# How does the screening correction to the Rutherford cross-section respond when I change the energy, angle, ion or marker?

## Question

I backscatter 1 MeV $^4$He ions from a thin Au marker layer into a detector at a laboratory angle of 170°, and I convert the counts to Au atoms per unit area with the Rutherford cross-section. That cross-section describes two bare nuclei, but each Au nucleus sits inside a cloud of 79 electrons.

Suppose the cloud lowers the potential energy near closest approach by a constant $V_1$. My guess is that the ion then collides with energy $E+V_1$ instead of $E$. Since the cross-section goes as $1/E^2$, I should lose a fraction $2V_1/E$ of my counts. Is that right?

And how does the correction respond, in sign and size, if I change one thing at a time: the beam energy, the detector angle, the ion, the marker element or its chemical state? I would like an argument I can do in my head, and then numbers to check it against.

## Answer

Your sign is right, but your size is twice too large: to first order the cross-section falls by the fraction $V_1/E$. In the model below, that is a loss of 3.32% under your conditions. The loss grows when the beam energy goes down or either nuclear charge goes up, and to first order it is independent of the detector angle.

### Model and conventions

The ion has nuclear charge $Z_1e$, mass $M_1$ and laboratory energy $E_L$. The target atom has nuclear charge $Z_2e$ and mass $M_2>M_1$, and starts at rest. I treat the collision as classical, nonrelativistic and elastic, with point nuclei. The ion is a bare nucleus, and the target's electrons form a rigid spherical cloud around their own nucleus. The marker is thin, so that each detected ion has scattered once, at a single energy.

The symbols $E$ and $\theta$ are centre-of-mass quantities. For a laboratory angle $\theta_L$,

$$E=\frac{M_2}{M_1+M_2}E_L,\qquad \theta=\theta_L+\arcsin\left(\frac{M_1}{M_2}\sin\theta_L\right).$$

Write $\kappa=e^2/4\pi\varepsilon_0$ and $k=Z_1Z_2\kappa$. Bare nuclei in a head-on collision approach to the distance $d=k/E$, and the Rutherford cross-section per unit solid angle is

$$\sigma_R=\frac{d^2}{16\sin^4(\theta/2)}.$$

Call the screened cross-section $\sigma$, the ratio $F=\sigma/\sigma_R$, and the **deficit** $D=1-F$. The conversion of angles and solid angles to the laboratory frame follows from conservation of energy and momentum. It is the same for both cross-sections, so $F$ is also the laboratory ratio. The counts are proportional to $N\sigma$, where $N$ is the number of marker atoms per unit area. A Rutherford analysis therefore returns the apparent value $FN$.

Write the screened potential energy as $(k/r)\,\varphi(r/a)$, with $\varphi(0)=1$ and $\varphi'(0)=-B$. At small $r$ it becomes $k/r-V_1$, with $V_1=Bk/a$. A positive $V_1$ thus means a lowered potential. For the screening length I take the Thomas–Fermi length,

$$a=\frac12\left(\frac{3\pi}{4}\right)^{2/3}a_0\,Z_2^{-1/3},$$

where $a_0$ is the Bohr radius, and I assume the slope $B$ = 1.6 for every element. The screening numbers below rest on this assumed parameter and are results for the model atom.

To complete the model, keep the shift constant out to the radius at which the potential reaches zero:

$$V(r)=\begin{cases}k/r-V_1, & r<r_0,\\ 0, & r\ge r_0,\end{cases}\qquad r_0=\frac{k}{V_1}.$$

This truncated potential brings in one dimensionless parameter, $x=V_1/E=d/r_0$. In terms of the things you can change,

$$x=C\,\frac{Z_1Z_2^{4/3}}{E_L}\left(1+\frac{M_1}{M_2}\right),\tag{1}$$

where $C=B\kappa/(aZ_2^{1/3})$ = 49.2 eV is the same for all elements.

### The cross-section

For an impact parameter $b<r_0$, define $y=d/r$, $\beta=b/d$ and $s=b/r_0=\beta x$. The classical deflection in a central potential is

$$\theta=\pi-2\int_0^{y_m}\frac{\beta\,dy}{\sqrt{1-V/E-\beta^2y^2}},\tag{2}$$

where the turning point $y_m$ is the positive zero of the expression under the root.

Outside the cloud, $y<x$ and $V=0$, and this part of the integral is $\arcsin s$. Inside, $V/E=y-x$, and completing the square gives

$$1+x-y-\beta^2y^2=1+x+\frac{1}{4\beta^2}-\left(\beta y+\frac{1}{2\beta}\right)^2.$$

At $y=x$ the bracket equals $s+x/2s$ and the whole expression equals $1-s^2$. The inner part of the integral is therefore $\pi/2-\arctan[(s+x/2s)/\sqrt{1-s^2}]$, where $x/2s$ means $x/(2s)$. Adding the two parts,

$$\frac{\theta}{2}=\arctan\frac{s+x/2s}{\sqrt{1-s^2}}-\arctan\frac{s}{\sqrt{1-s^2}}.$$

The subtraction formula for tangents reduces this to

$$\tan\frac{\theta}{2}=\frac{d}{2b}\,\frac{\sqrt{1-b^2/r_0^2}}{1+x/2}.\tag{3}$$

Now square Eq. (3), put $r_0=d/x$, and solve for $b^2$ in terms of $w=\sin^2(\theta/2)$:

$$b^2=\frac{d^2(1-w)}{x^2+4(1+x)w}.$$

A ring of incident area $\pi\,|d(b^2)|$ scatters into the solid angle $4\pi\,dw$, so

$$\sigma=\frac14\left|\frac{d(b^2)}{dw}\right|=\frac{d^2(2+x)^2}{4\,[x^2+4(1+x)w]^2}.$$

Dividing by $\sigma_R=d^2/(16w^2)$ gives the screening correction:

$$\boxed{F=\frac{\left(1+\dfrac{V_1}{2E}\right)^2}{\left[1+\dfrac{V_1}{E}+\left(\dfrac{V_1}{2E\sin(\theta/2)}\right)^2\right]^2}}\tag{4}$$

Two other forms make the responses easy to read. Since $1/w=1+\cot^2(\theta/2)$, Eq. (4) factorises as

$$F=\frac{1}{(1+x/2)^2}\left[1+\left(\frac{x}{2+x}\right)^2\cot^2\frac{\theta}{2}\right]^{-2}.\tag{5}$$

For $x>0$ the first factor is below one and the second is at most one, and neither increases with $x$. So **$F$ is below one, falls when $x$ rises, and falls when $\theta$ decreases**. That fixes the signs. For the sizes, expand at fixed angle:

$$F=1-x+\left(\frac54-\frac{1}{2\sin^2(\theta/2)}\right)x^2+O(x^3).\tag{6}$$

When $x\ll\sin^2(\theta/2)$, the linear term dominates the deficit and $F\approx1-V_1/E$.

### Where your factor of two goes

Inside $r_0$ the ion does follow a Coulomb hyperbola of energy $E+V_1=E(1+x)$. The Rutherford cross-section of that hyperbola is smaller by $(1+x)^{-2}$, as you argued.

However, the hyperbola has its own impact parameter $b'$. Its asymptotic momentum is larger than the ion's incident momentum by $\sqrt{1+x}$, while the angular momentum is the same, so $b'=b/\sqrt{1+x}$. An incident ring of area $2\pi b\,db$ is thus mapped onto a ring smaller by the factor $1+x$. The cloud concentrates the flux on the nucleus by that factor, and the two effects combine to

$$F\approx(1+x)^{-2}\,(1+x)=\frac{1}{1+x}\approx1-x.$$

The full hyperbola has $\tan(\theta/2)=d/(2b\sqrt{1+x})$, which agrees with Eq. (3) to first order in $x$ at fixed angle. The argument therefore gives the correct linear term: the concentration of flux returns half of the loss that you counted.

### Your conditions

With $Z_1$ = 2, $Z_2$ = 79, $M_1$ = 4.0026 amu and $M_2$ = 196.97 amu:

| Quantity | Value |
|---|---|
| Centre-of-mass energy $E$ | 980 keV |
| Centre-of-mass angle $\theta$ | 170.2° |
| Screening length $a$ | 10.9 pm |
| Cut-off radius $r_0$ | 6.82 pm |
| Closest approach $d/y_m$ | 0.225 pm |
| Potential shift $V_1$ | 33.3 keV |
| $x=V_1/E$ | 0.0340 |
| $F$ from Eq. (4) | 0.9668 |

The linear rule gives $1-x$ = 0.9660, whereas your factor $(1+x)^{-2}$ would give 0.9353. The deficit is $D_0$ = 3.32%, so the areal density from your Rutherford analysis has to be raised by 3.43%.

For the head estimates I use $D\approx x$ and leave out the mass factor in Eq. (1). The rule is then to **scale $D_0$ in proportion to $Z_1Z_2^{4/3}/E_L$**. The calculated values use Eqs. (1) and (4) in full, with $\theta$ recomputed for each pair of masses.

### Change 1: the beam energy

**By reasoning.** The shift $V_1$ is set by the cloud and the ion's charge, so the energy leaves it unchanged. A slower ion turns round farther out, and $V_1$ is a larger fraction of its energy. Halving the energy should about double the deficit, and doubling the energy should about halve it.

**By calculation.**

| $E_L$ (MeV) | $x$ | Estimated $D$ (%) | Calculated $D$ (%) |
|---|---|---|---|
| 0.25 | 0.136 | 13.3 | 12.3 |
| 0.5 | 0.0680 | 6.63 | 6.47 |
| 2 | 0.0170 | 1.66 | 1.68 |

The estimate is too high at the two lower energies and too low at the higher one. This follows from Eq. (6): at your angle the $x^2$ term in $F$ is positive, so the deficit grows more slowly than $x$.

The deficit from Eq. (4) follows the straight line $V_1/E$ at high beam energies and bends below it at low ones, where $x$ is no longer small. Your guess $2V_1/E$ runs parallel to that line on the logarithmic axes and is at least twice the full result throughout. All three curves are for $^4$He on Au at $\theta_L$ = 170°, with the assumed slope $B$ = 1.6.

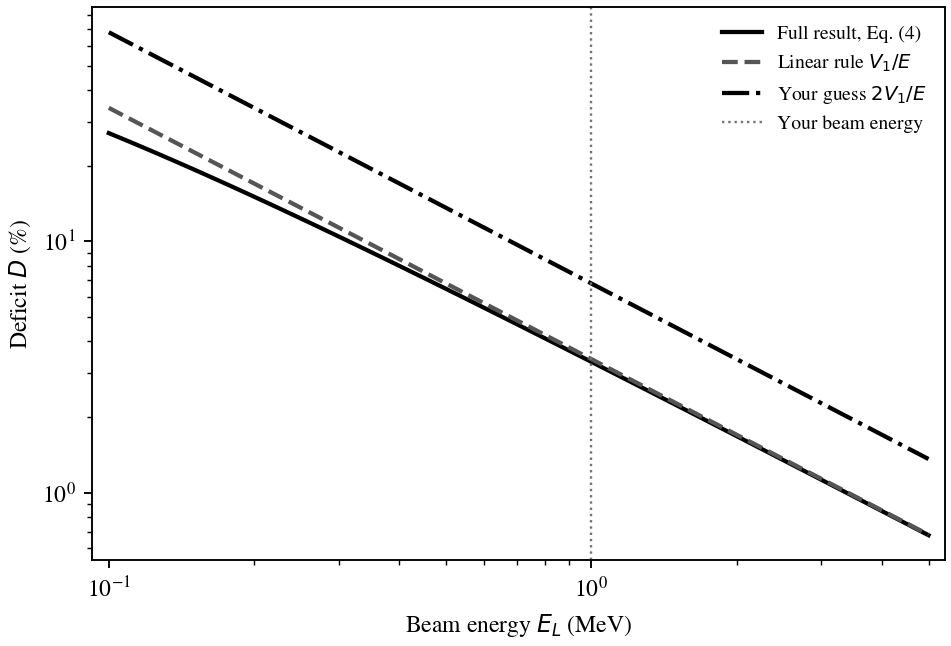

The yield itself goes as $F/E^2$, with logarithmic slope $d\ln\sigma/d\ln E\approx-2+x$. It responds to energy a little less strongly than the Rutherford yield does.

The same reasoning covers a buried marker. Suppose a cover layer takes 100 keV from each ion without deflecting it. The Rutherford yield rises by 23.5%, but the deficit also rises, to 3.68%, so the screened yield rises by 23.0%.

### Change 2: the detector angle

**By reasoning.** Neither the energy shift nor the concentration of flux involves the angle, so there is no first-order response. In Eq. (3), the factor $1+x/2$ rescales all impact parameters alike. The angular dependence of $F$ comes from the square root, which weakens the deflection of ions that pass farther out.

A smaller angle needs a larger impact parameter, $b/r_0\approx(x/2)\cot(\theta/2)$. The square root then lowers $b^2$ by a fraction of about $(b/r_0)^2$. The cross-section is a derivative of $b^2$, so it drops by twice that fraction. Moving the detector forward should give an extra loss, relative to $\theta=\pi$, of

$$1-\frac{F(\theta)}{F(\pi)}\approx\frac{x^2}{2}\cot^2\frac{\theta}{2}.$$

**By calculation.**

| $\theta_L$ | Estimated extra loss (%) | Calculated extra loss (%) | Calculated $D$ (%) |
|---|---|---|---|
| 120° | 0.0185 | 0.0179 | 3.33 |
| 90° | 0.0556 | 0.0537 | 3.37 |
| 30° | 0.774 | 0.744 | 4.04 |

Moving from 170° to 120° changes the deficit by less than a hundredth of itself. Going the other way cannot remove it: at $\theta=\pi$, Eq. (5) still gives $D$ = 3.32%.

In the forward limit $F$ tends to zero. There $\sigma_R$ diverges while $\sigma$ stays finite, and the integral of $\sigma$ over all directions is the geometrical area $\pi r_0^2$.

### Change 3: the ion

**By reasoning.** The shift is the ion's charge times the magnitude of the cloud's electrostatic potential at the nucleus, so $V_1\propto Z_1$. At the same beam energy, hydrogen should show about half the deficit of helium, and carbon about three times that of helium.

At the same *speed*, $E_L\propto M_1$, and the controlling quantity becomes $Z_1/M_1$. This ratio is nearly equal for $^4$He and $^{12}$C, so the deficit should hardly move.

**By calculation**, with both ions again taken as bare nuclei, of masses 1.0078 amu and 12 amu:

| Ion | $E_L$ (MeV) | $x$ | Estimated $D$ (%) | Calculated $D$ (%) |
|---|---|---|---|---|
| $^1$H | 1 | 0.0168 | 1.66 | 1.65 |
| $^{12}$C | 1 | 0.106 | 9.95 | 9.83 |
| $^{12}$C, same speed as He | 3.00 | 0.0354 | 3.32 | 3.45 |

The remaining increase in the last row comes from the mass factor in Eq. (1). The heavier ion leaves a smaller share of its energy in the centre-of-mass frame, and $1+M_1/M_2$ is larger for carbon than for helium by 3.98%.

### Change 4: the marker element

**By reasoning.** A lighter atom has fewer electrons, in proportion to $Z_2$, and in this model they sit farther out, at distances proportional to $Z_2^{-1/3}$. Both changes weaken their potential at the nucleus, which gives $V_1\propto Z_2^{4/3}$. The deficit should fall faster than the atomic number does.

**By calculation**, with each element represented by a single mass:

| Marker | $Z_2$ | $M_2$ (amu) | Estimated $D$ (%) | Calculated $D$ (%) |
|---|---|---|---|---|
| Ru | 44 | 101.07 | 1.52 | 1.57 |
| Co | 27 | 58.933 | 0.793 | 0.845 |
| Si | 14 | 28.085 | 0.330 | 0.378 |

Each calculated deficit lies above its estimate, for two reasons that act in the same direction. A lighter target has a larger mass factor, and at smaller $x$ the quadratic term of Eq. (6) removes a smaller share of the deficit.

It follows that normalising the Au signal to a light element does not cancel the correction. If you compare thin Au and Si layers at the same beam energy, a Rutherford analysis gives their atomic ratio multiplied by $F_{\rm Au}/F_{\rm Si}$ = 0.9705. The ratio comes out 2.95% too low.

### Change 5: the size of the cloud and the chemical state

**By reasoning.** For an electron number density $n(r)$, Coulomb's law gives the shift at the nucleus as

$$V_1=Z_1\kappa\int\frac{n(r)}{r}\,d^3r.$$

Each electron counts with the weight $1/r$. Contracting the whole cloud should raise the deficit in proportion to $V_1$. Moving one outer electron farther out should lower the deficit, but by a small amount, since that electron had little weight to begin with.

**By calculation.** First contract the cloud by raising the slope from 1.6 to an assumed 1.8. Proportional scaling predicts $D$ = 3.73%, and Eq. (4) gives 3.72%. A given fractional error in $B$ therefore produces nearly the same fractional error in the deficit.

Next, model a change of chemical state by moving one electron from a spherical shell of assumed radius $R_1$ = 0.1 nm to one of assumed radius $R_2$ = 0.2 nm. The shift decreases by

$$|\Delta V_1|=Z_1\kappa\left(\frac{1}{R_1}-\frac{1}{R_2}\right),$$

which is 14.4 eV. The linear rule predicts that $F$ rises by $|\Delta V_1|/E$ = 1.47 × 10⁻⁵, and Eq. (4) with the reduced $V_1$ gives 1.40 × 10⁻⁵. That is less than a thousandth of the deficit.

### Change 6: the shape of the cloud at fixed $V_1$

Replace the truncated potential by the smooth one $V=(k/r)\,e^{-r/r_0}$. It has the same expansion $k/r-V_1$ near the nucleus, but a different tail.

The two are easily compared at $\theta=\pi$. For small $\beta$, Eq. (2) gives $\pi-\theta=2\beta J$, where

$$J=\int_0^{y_m}\frac{dy}{\sqrt{1-V/E}}$$

and $y_m$ is now the head-on turning point. In this limit $\sigma=b^2/(\pi-\theta)^2=d^2/(4J^2)$, so $F(\pi)=4/J^2$. The truncated potential has $J=2+x$, in agreement with Eq. (5).

**By reasoning.** The smooth potential has $V/E=ye^{-x/y}$. For $x\ll y\ll1$ this exceeds the truncated value $y-x$ by about $x^2/(2y)$, which raises the integrand of $J$ by about $x^2/(4y)$. Integrating from $y\sim x$ to $y\sim1$ and keeping the logarithmic term gives

$$\Delta J\sim\frac{x^2}{4}\ln\frac1x.$$

Since $J\approx2$, we have $\Delta F\approx-\Delta J$. So $F$ should fall, by an amount of order 0.001, with no change in its linear term.

**By calculation.** The turning point solves $y_me^{-x/y_m}=1$, and the substitution $y=y_m\cos^2p$ removes the singularity of the integrand there. Numerical integration gives $J$ = 2.0347, against 2.0340 for the truncated potential. Thus $F(\pi)$ falls by 6.9 × 10⁻⁴, and the deficit goes from 3.32% to 3.39%.

The change is less than a twentieth of the deficit. The two shapes share the linear term $-V_1/E$ and differ beyond it, so the second-order figures above, including the angular ones in Change 2, are those of the truncated potential.

### What you would see on one and the same marker

A Rutherford analysis returns $FN$, so each change multiplies the apparent areal density by the ratio of the new $F$ to the old one. For single, classical, elastic scattering of a bare ion in the truncated potential, starting from your conditions:

| Change | Apparent Au areal density |
|---|---|
| Beam energy lowered to 0.5 MeV | falls by 3.3% |
| Beam energy raised to 2 MeV | rises by 1.7% |
| Detector moved to 120° | falls by 0.017% |
| H in place of He, same energy | rises by 1.7% |
| C in place of He, same energy | falls by 6.7% |
| One outer electron moved outward | rises by 0.0014% |

Dividing each apparent value by its own $F$ from Eq. (4) returns the same $N$ in every case.